# Margin comments on field-tuned tunnelling between two metallic nanotubes

**The lines under comment.** Two metallic carbon nanotubes run parallel to $x$ with thin hBN between them. Their axes lie at $z=0$ (tube 1) and $z=d$ (tube 2), and a field $B$ points along $y$. The electron charge is $-e$ with $e>0$, the bias $V$ puts the chemical potential of tube 1 above that of tube 2 by $eV$, and the temperature is zero. Wave numbers are counted from the band crossing of a valley, with $k_{F2}>k_{F1}>0$. Write $\kappa=eBd/\hbar-(k_{F2}-k_{F1})$ for the mismatch between the right-moving Fermi points, and $B_0$ for the field at which $\kappa=0$. The lines are:

1. Resonances at zero bias: $eBd/\hbar=|k_{F1}\pm k_{F2}|$ for $B>0$.
2. Lineshape for sharp ends: $G\propto\sin^2(\kappa L/2)/\kappa^2$, with period $\Delta B=2\pi\hbar/(edL)$.
3. Lines at finite bias: $V=v_s d\,(B-B_0)$ and $V=v_c d\,(B-B_0)$.
4. Beat period when tube 2 carries the excess energy: $e\,\Delta V=2\pi\hbar/[L(1/v_s-1/v_c)]$.

Here $v_c$ is the velocity of the charge mode, $v_s$ that of the spin mode, and $L$ the length over which the tubes exchange electrons. Which length this is decides the answer below.

## Comment 1, beside line 4: a wrong attempt

**This attempt is wrong, and so is its answer.**

The model device has an assumed axis distance of 3 nm. Its end gates stand 3000 nm apart on the lithographic drawing. Three made-up readings are given:

- field period at zero bias: 0.6 T
- slope of the lower line in the $(B,V)$ plane: 2.4 mV/T
- beat period in bias: 2.2 mV

The charge velocity is wanted.

By line 3 the lower slope is $v_s d$, so $v_s$ = 8.00 × 10⁵ m/s. The attempt goes on:

> The tunnelling region is the stretch between the end gates, so $L=L_{\rm lith}$.

Line 4 then gives

$$\frac1{v_c}=\frac1{v_s}-\frac{2\pi\hbar}{e\,\Delta V\,L_{\rm lith}} ,$$

and the attempt ends with $v_c$ = 1.60 × 10⁶ m/s. **Wrong answer.**

## Comment 2: the symptom

The attempt has left the field period unused. With $L=L_{\rm lith}$, line 2 predicts a period of 0.460 T, while the reading is 0.6 T.

A wrong charge velocity cannot cause this mismatch, because line 2 contains no velocity. It contains the product $dL$, and $d$ is fixed in the model. The length is therefore at fault.

## Comment 3: the faulty line

The faulty line is $L=L_{\rm lith}$. The drawing fixes where the gate metal ends. The current depends on the tunnelling amplitude $t(x)$ between the tubes, which the gate potential switches off gradually and at another place.

The model takes the end gates to raise the tunnel barrier and to leave $k_{F1}$ and $k_{F2}$ uniform. Its amplitude profile is

$$t(x)=\frac{t_0}{2}\left[\operatorname{erf}\frac{x+L/2}{w}-\operatorname{erf}\frac{x-L/2}{w}\right],$$

with an edge width $w$ of 100 nm (assumed). The gate-defined length is the area under the profile divided by $t_0$, that is, $L=\int t\,dx/t_0$. The comments that follow show that this $L$ belongs in lines 2 and 4.

## Comment 4, beside line 1: where the field enters

Take the gauge $A_x=Bz$, which gives $B_y=\partial_zA_x=B$. The kinetic momentum is $p_x+eA_x$. At equal canonical momentum, the kinetic wave number in tube 2 exceeds that in tube 1 by $q_B=eBd/\hbar$.

Suppose that the band crossing of a valley lies at the same axial wave number in both tubes, that tunnelling conserves the valley, and that the amplitudes between all pairs of branches are nonzero. At zero bias both states lie at Fermi points:

$$\pm k_{F2}=\pm k_{F1}+q_B ,$$

with independent signs. The positive solutions for $q_B$ are $k_{F2}-k_{F1}$ and $k_{F1}+k_{F2}$, which is line 1.

For assumed Fermi wave numbers of 0.02 and 0.03 per nm, the resonances lie at 2.19 T and 11.0 T. The first joins right movers to right movers, and the remaining comments treat that pair of branches.

## Comment 5, beside line 2: what soft ends do to the fringes

Let an electron leave tube 1 at kinetic wave number $q_1$ and arrive in tube 2 at $q_2$. With $k=q_1+q_B-q_2$, the matrix element is

$$M(k)=\int t(x)\,e^{ikx}\,dx .$$

The derivative $t'(x)$ consists of two Gaussians of opposite sign centred at $\mp L/2$. Its transform is $-2i\,t_0\sin(kL/2)\,e^{-k^2w^2/4}$. Integration by parts makes this equal to $-ikM(k)$, hence

$$M(k)=t_0\,\frac{2\sin(kL/2)}{k}\,e^{-k^2w^2/4}.$$

Two consequences follow.

- The zeros lie at $k=2\pi n/L$ with integer $n\neq0$, whatever $w$ is. Softness leaves the period alone, provided $L$ is the gate-defined length.
- Softness multiplies the lineshape $|M|^2$ by $e^{-k^2w^2/2}$. Midway between the first and second zeros, at $k=3\pi/L$, this factor is 0.919 for the length found in Comment 9.

At zero bias both states sit at their Fermi points, so $k=\kappa$. Since $\kappa$ changes by $ed\,\Delta B/\hbar$, neighbouring zeros on one side of the resonance are $\Delta B=2\pi\hbar/(edL)$ apart. The central peak spans two such periods, because $k=0$ is not a zero. One period adds one flux quantum $h/e$ to the area $dL$.

## Comment 6, beside "$v_s$ and $v_c$": a nanotube has four modes

A right mover carries one of two valleys and one of two spins, which makes four branches $j$ with densities $\rho_j$. Take tube 1 as free and leave out interactions between the tubes. In tube 2 let right movers interact with right movers through their total density, with coupling $g$:

$$H=\int dx\left[\pi\hbar v_F\sum_j\rho_j^2+\frac g2\Big(\sum_j\rho_j\Big)^2\right].$$

The densities then obey

$$\partial_t\rho_i=-\partial_x\Big[v_F\rho_i+\frac{g}{2\pi\hbar}\sum_j\rho_j\Big].$$

The matrix on the right has the eigenvalue $v_F$ three times, for combinations whose total density vanishes. The spin mode is one of them. The uniform combination has the remaining eigenvalue:

$$v_s=v_F,\qquad v_c=v_F+\frac{4g}{2\pi\hbar}.$$

For repulsion, $g>0$, the charge mode is the faster one.

Bosonisation writes the electron field as the exponential of its branch's boson field. Each of the four normal modes contributes a weight of $1/4$ to that field. The electron correlation function is therefore proportional to

$$(x-v_st)^{-3/4}\,(x-v_ct)^{-1/4}.$$

## Comment 7, beside line 3: one electron, two lines

A factor $\xi^{-a}$ is the Laplace transform of $q^{a-1}/\Gamma(a)$. The added electron therefore divides its wave number and energy between neutral and charge excitations,

$$q=q_s+q_c,\qquad \omega=v_sq_s+v_cq_c,$$

with weight $q_s^{-1/4}q_c^{-3/4}/[\Gamma(3/4)\Gamma(1/4)]$. Here $q$ is counted from $k_{F2}$ and $\hbar\omega$ from the chemical potential of tube 2. Solving for $q_s$ and $q_c$ gives the spectral weight

$$A(q,\omega)=\frac{(v_cq-\omega)^{-1/4}\,(\omega-v_sq)^{-3/4}}{\Gamma(1/4)\,\Gamma(3/4)},\qquad \frac{\omega}{v_c}<q<\frac{\omega}{v_s},$$

and zero elsewhere for $\omega>0$. The Jacobian $1/(v_c-v_s)$ has cancelled against the powers of $v_c-v_s$.

Both ends of the interval are singular. Now count the events in which the electron leaves the Fermi point of tube 1. The hole then has no excitation energy, and tube 2 receives $\hbar\omega=eV$. For a long tunnelling region $q=\kappa$, and the two ends become

$$eV=\hbar v_s\kappa,\qquad eV=\hbar v_c\kappa .$$

Inserting $\kappa=ed(B-B_0)/\hbar$ gives line 3. When the bias is raised at fixed $B>B_0$, the signal sets in at the $v_s$ line and ends at the $v_c$ line.

To see the total weight, put $q=\omega/v_c+s\,\omega(1/v_s-1/v_c)$ with $0<s<1$. Then

$$A\,dq=N\,\frac{s^{-1/4}(1-s)^{-3/4}}{\Gamma(1/4)\Gamma(3/4)}\,ds,\qquad N=v_s^{-3/4}v_c^{-1/4},$$

and the integral over $s$ gives $N$, independent of $\omega$. As $V\to0$ the interval shrinks onto $q=0$ and keeps this weight. The zero-bias conductance is therefore proportional to $|M(\kappa)|^2$ in the interacting tube too, which supports the use of line 2 in Comment 2.

## Comment 8, beside line 4: where the beat comes from

For a finite region, the rate of the events counted in Comment 7 is proportional to

$$P(\kappa,\omega)=\int dq\,A(q,\omega)\,|M(\kappa-q)|^2 .$$

Write $|M(k)|^2=2f(k)(1-\cos kL)$ with $f(k)=t_0^2e^{-k^2w^2/2}/k^2$. The fringes in $\kappa$ come from the cosine:

$$P_{\rm fringe}=-2\,{\rm Re}\left[e^{i\kappa L}C\right],\qquad C=\int dq\,A(q,\omega)\,f(\kappa-q)\,e^{-iqL}.$$

The size $|C|$ is the fringe contrast. Define

$$z=\omega L\left(\frac1{v_s}-\frac1{v_c}\right).$$

Three premises enter: $z\gg1$, $\kappa$ lies outside the interval by much more than $1/L$, and $f$ varies little when its argument changes by $1/L$. The rapidly oscillating integral is then governed by its singular ends:

$$C\simeq N e^{-i\omega L/v_c}\left[\frac{f_c\,(iz)^{-3/4}}{\Gamma(1/4)}+\frac{f_s\,e^{-iz}(-iz)^{-1/4}}{\Gamma(3/4)}\right],$$

where $f_c=f(\kappa-\omega/v_c)$ and $f_s=f(\kappa-\omega/v_s)$. The two terms are fringe families belonging to the two lines. With $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$, the squared contrast is

$$|C|^2\simeq N^2\left[\frac{f_c^2\,z^{-3/2}}{\Gamma(1/4)^2}+\frac{f_s^2\,z^{-1/2}}{\Gamma(3/4)^2}+\frac{\sqrt2\,f_cf_s}{\pi z}\sin z\right].$$

The first two terms vary smoothly. The third is the beat, and its sine repeats when $z$ grows by $2\pi$. With $\omega=eV/\hbar$ this means

$$\frac{e\,\Delta V\,L}{\hbar}\left(\frac1{v_s}-\frac1{v_c}\right)=2\pi ,$$

which is line 4. The reading of 2.2 mV is the period of this sine.

The phase $kL$ behind the beat is the one that sets the zeros of $M$. Lines 2 and 4 therefore contain the same $L$, the gate-defined one.

## Comment 9: the mended calculation

Read $L$ from the field period instead of the drawing:

$$L=\frac{2\pi\hbar}{e\,d\,\Delta B}.$$

This gives 2300 nm. The half-height points of $t(x)$ then lie 351 nm inside the gate edges at each end, if the profile is centred between the gates. Line 4 now yields

$$\frac1{v_c}=\frac1{v_s}-\frac{2\pi\hbar}{e\,\Delta V\,L}=\frac1{v_s}-\frac{d\,\Delta B}{\Delta V},$$

and hence **$v_c$ = 2.32 × 10⁶ m/s**.

The length has dropped out. Dividing by $d$ removes the axis distance as well. With the slopes $S_s=v_sd$ and $S_c=v_cd$ of line 3,

$$\frac1{S_c}=\frac1{S_s}-\frac{\Delta B}{\Delta V}.$$

The upper line must therefore have a slope of 6.95 mV/T. This prediction uses the three readings and neither $L$ nor $d$, so a reading of the upper slope would test it.

## Comment 10: the size of the error

| Quantity | With $L_{\rm lith}$ (wrong) | With gate-defined $L$ |
|---|---|---|
| Length (nm) | 3000 | 2300 |
| Field period (T) | 0.460 | 0.6 |
| $v_c$ (m/s) | 1.60 × 10⁶ | 2.32 × 10⁶ |
| Upper slope (mV/T) | 4.81 | 6.95 |

Let $r=L/L_{\rm lith}$, here 0.766. The attempt multiplies the difference $1/v_s-1/v_c$ by $r$, which makes it too small by 23.4 %. The wrong charge velocity $v_c'$ then obeys

$$\frac{v_c'}{v_c}=\frac{1}{r+(1-r)\,v_c/v_s}.$$

For $r<1$ and $v_c>v_s$ the denominator exceeds 1, so the attempt underestimates the charge velocity. In this model device the shortfall is 30.7 %. By the formula above, it is larger than the relative error $1-r$ of the difference when $v_c/v_s>1+1/r$, which holds here.

The inferred charge velocity falls as the length inserted in line 4 grows, and the fall is steeper at shorter lengths. The curve holds $v_s$ at 8.00 × 10⁵ m/s and the beat period at 2.2 mV. The vertical lines mark the gate-defined length and the lithographic one, where the curve gives the mended and the wrong $v_c$.

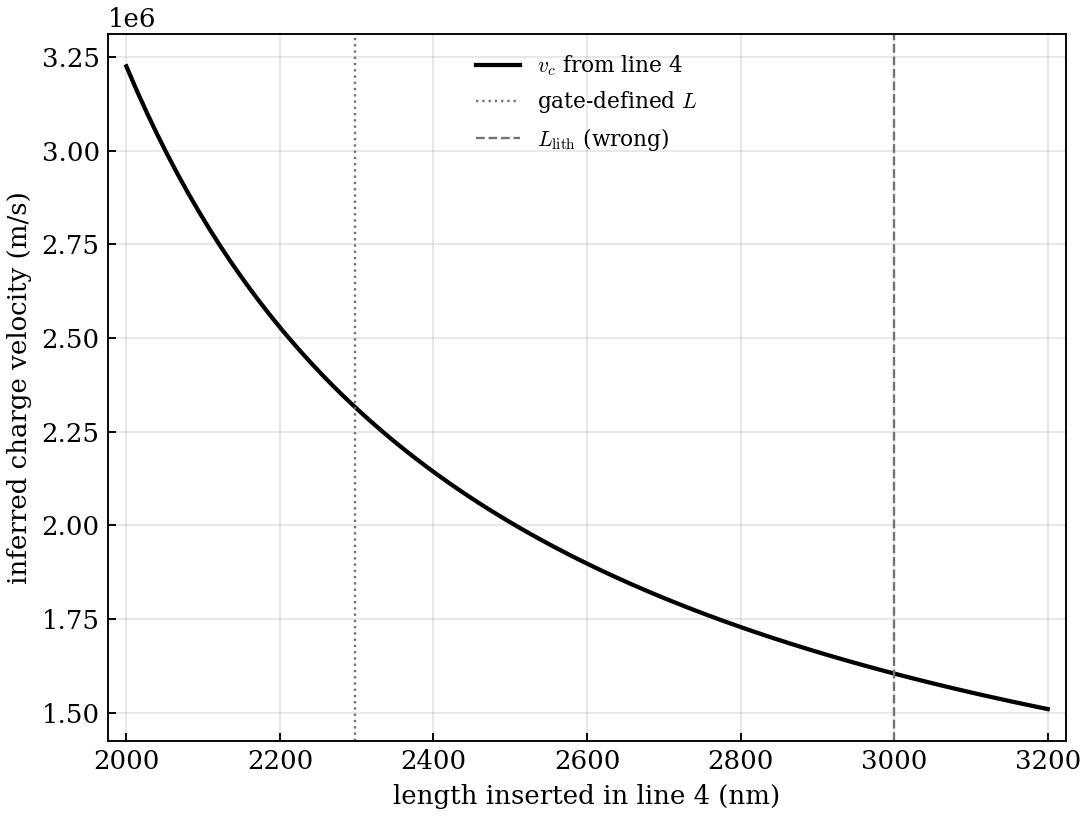

The velocity ratio $v_c/v_s$ falls from 2.89 to 2.01. By Comment 6 the coupling $g$ is proportional to $v_c/v_s-1$ at fixed $v_s$, so the attempt would report an interaction too weak by 46.9 %.